When a wordline pulse of width T ends close to the critical width Tc of a write, an SRAM cell resolves its state after the time

t = τ ln[Vs/(v|T − Tc|)], with τ = 1/L. (1)

Here t counts from the end of the pulse, and the state counts as resolved when the voltage difference x between the two storage nodes reaches the magnitude Vs.

On L. Take a symmetric, noise-free model cell whose nodes each have the capacitance C and lie at the voltages u₁ and u₂ relative to the metastable point, so that x = u₁ − u₂. For |x| ≤ Vs let the inverters be linear, with transconductance g and output conductance G, where 0 ≤ G < g. With the wordline off and s as the running time,

C du₁/ds = −Gu₁ − gu₂,
C du₂/ds = −Gu₂ − gu₁.

The sum u₁ + u₂ decays at the rate (g + G)/C, while x grows at the rate L = (g − G)/C. The metastable point is thus a saddle, and the line x = 0 separates the two outcomes.

On v. With the wordline off, dx/ds vanishes at x = 0, so the crossing speed belongs to the driven cell. Let the wordline switch abruptly. While on, it adds a conductance Ga at each node and a constant current difference I > 0 that drives x from the old state (x < 0) toward the new one:

dx/ds = v + κx, with v = I/C and κ = L − Ga/C.

Tc is the time at which this driven motion reaches x = 0. It includes the travel outside the linear range and is therefore a separate parameter. At the end of the pulse,

x(T) = (v/κ){exp[κ(T − Tc)] − 1}. (2)

On the logarithm. After the pulse x keeps its sign and grows exponentially, so t = τ ln(Vs/|x(T)|), provided 0 < |x(T)| ≤ Vs. For κ → 0, (2) becomes x(T) = v(T − Tc), and (1) follows. For other κ, expanding (2) to first order in κ(T − Tc) adds to (1) the term

−τκ(T − Tc)/2. (3)

On the data. The following readings stand for a model of a 65 nm cell. They are made for this exercise and rounded to the digits shown. The threshold is Vs = 200 mV, and after each pulse the cell falls back to its old state.

T₁ = 110 ps: t₁ = 13.7 ps
T₂ = 114 ps: t₂ = 21.4 ps
T₃ = 118 ps: t₃ = 37.9 ps

Each time carries an independent standard error σ = 0.1 ps, rounding included. The widths and Vs are taken as free of error. Wanted are L, Tc, v and the amount by which the first pulse is too short. The inversion takes κ = 0 as its premise.

On what timing can reveal. Vs and v enter (1) through the ratio θ = Vs/v. The times therefore determine τ, Tc and θ, and v follows because Vs is known. Multiplying C, g, G, Ga and I by a common factor leaves L, v and κ unchanged, so the times do not determine C.

On the inversion. All three writes fail, so the deficits δᵢ = Tc − Tᵢ are positive. With the spacing h = 4 ps, δ₂ = δ₃ + h and δ₁ = δ₃ + 2h. Differences of (1) remove θ:

t₂ − t₁ = τa, with a = ln(δ₁/δ₂),
t₃ − t₂ = τb, with b = ln(δ₂/δ₃).

Their ratio removes τ and leaves one equation for δ₃:

b/a = (t₃ − t₂)/(t₂ − t₁) = 2.143. (4)

On uniqueness. Define

p = 1/δ₂ − 1/δ₁, q = 1/δ₃ − 1/δ₂, D = aq − bp.

Since da/dδ₃ = −p and db/dδ₃ = −q, the derivative of b/a is −D/a². Now q/b is the mean of 1/δ between δ₃ and δ₂, taken with the weight 1/δ, and p/a is the same mean between δ₂ and δ₁. Hence q/b > 1/δ₂ > p/a, and D > 0. The ratio b/a thus falls monotonically, from infinity as δ₃ → 0 to 1 as δ₃ → ∞, and (4) has one solution whenever the measured ratio exceeds 1.

On the solution. The root is δ₃ = 2.02 ps. It gives

Tc = T₃ + δ₃ = 120.02 ps,
τ = (t₃ − t₂)/b = 15.12 ps,
θ = δ₃ exp(t₃/τ) = 24.8 ps.

The first pulse is 10.0 ps too short. It leaves the cell at x = −vδ₁ = −81 mV, inside the linear range. Each halving of the deficit adds τ ln 2 = 10.5 ps to the resolving time.

On random errors. Let the readings be in error by e₁, e₂ and e₃. To first order the inferred parameters shift so that

eᵢ = (tᵢ/τ) dτ + τ dθ/θ − (τ/δᵢ) dTc. (5)

Subtracting neighbouring equations gives e₂ − e₁ = a dτ − τp dTc and e₃ − e₂ = b dτ − τq dTc. Solving these, and then using (5) for i = 1, yields

dτ = [−q e₁ + (p + q)e₂ − p e₃]/D,
dTc = [−b e₁ + (a + b)e₂ − a e₃]/(τD), (6)
dθ/θ = e₁/τ − t₁ dτ/τ² + dTc/δ₁.

Independent errors add in squares:

σ(τ) = σ √[q² + (p + q)² + p²]/D = 0.54 ps,
σ(Tc) = σ √[b² + (a + b)² + a²]/(τD) = 0.14 ps.

The coefficients of e₁, e₂ and e₃ in dθ/θ are 0.198, -0.138 and 0.006 per ps, which gives θ a relative error of 2.4 %. Since dL/L = −dτ/τ and dv/v = −dθ/θ, the results for κ = 0 are

L = (66.2 ± 2.4) ns⁻¹,
Tc = (120.02 ± 0.14) ps,
v = (8.06 ± 0.19) mV/ps.

The covariance of τ and Tc is σ² times the sum of the products of their coefficients in (6), and the correlation coefficient is 0.987. A slower cell with a more distant critical width therefore fits nearly as well.

On timing offsets. A delay e common to all readings cancels in the differences. It leaves L and Tc unchanged and multiplies the inferred v by exp(−e/τ), so an assumed delay of 1 ps lowers v by 6.4 %. If a pulse is longer than stated by a small η, its reading changes by τη/δᵢ. The factor τ/δᵢ grows from 1.51 for the first pulse to 7.48 for the third.

On the premise κ = 0. Three parameters absorb three readings without a residual, so these data cannot test the premise. By (3), a nonzero κ acts as the errors eᵢ = τκδᵢ/2, and (6) turns them into the biases

dτ = −τκh(q − p)/(2D),
dTc = −κh(b − a)/(2D).

For an assumed κ = −10 ns⁻¹ these first-order biases are 0.83 ps and 0.12 ps. The bias of τ exceeds its standard error.

On a reading from the other side. A fourth reading, made like the others and with the same σ, has T₄ = 130 ps, ends in the new state and gives t₄ = 13.7 ps. With δ₄ = T₄ − Tc, (1) predicts tp = 13.76 ps. Errors in the first three readings shift this prediction by

(tp/τ) dτ + τ dθ/θ + (τ/δ₄) dTc = Σ wᵢeᵢ,

where (6) gives w₁ = −1.31, w₂ = 3.39 and w₃ = −1.07. The residual r = t₄ − tp = -0.06 ps thus has the standard error σ √(1 + Σ wᵢ²) = 0.39 ps. Inserting (3) for all four readings gives, to first order,

r = −(τκ/2)(δ₄ + Σ wᵢδᵢ),

and hence κ = (0.6 ± 3.4) ns⁻¹. This agrees with κ = 0 within one standard error and lies more than two standard errors from the value assumed in the preceding comment.

The resolving time t is plotted against |T − Tc| on a logarithmic axis, with τ = 15.12 ps, Tc = 120.02 ps and θ = 24.8 ps held fixed. For κ = 0, pulses that are too short and too long share one straight line, which rises by 10.5 ps for each halving of the distance, and the fourth reading nearly coincides with the first. For the assumed κ = −10 ns⁻¹, (2) splits this line into two branches that separate as the distance grows, with the short pulses below it and the long pulses above.

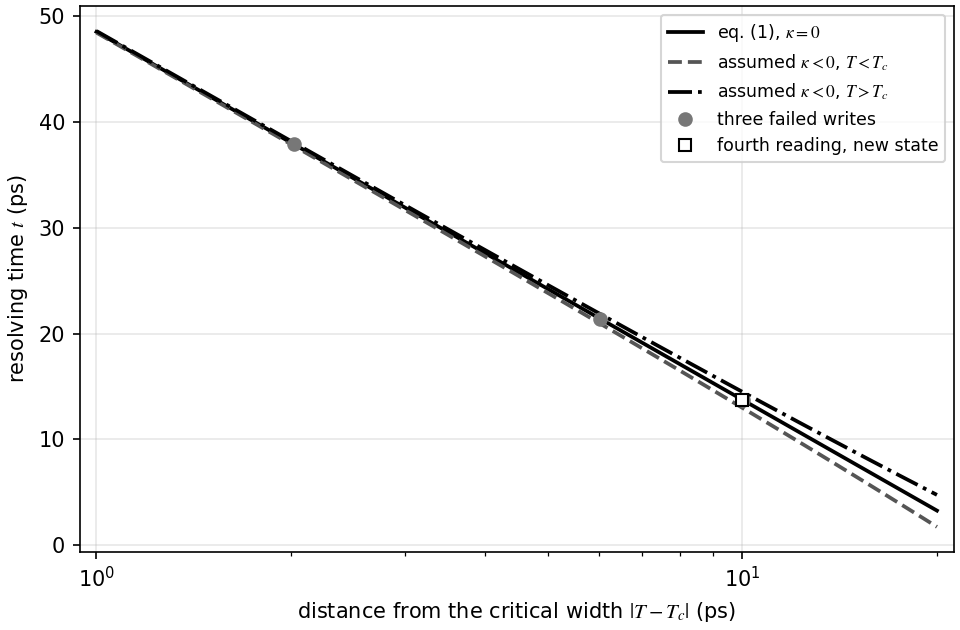

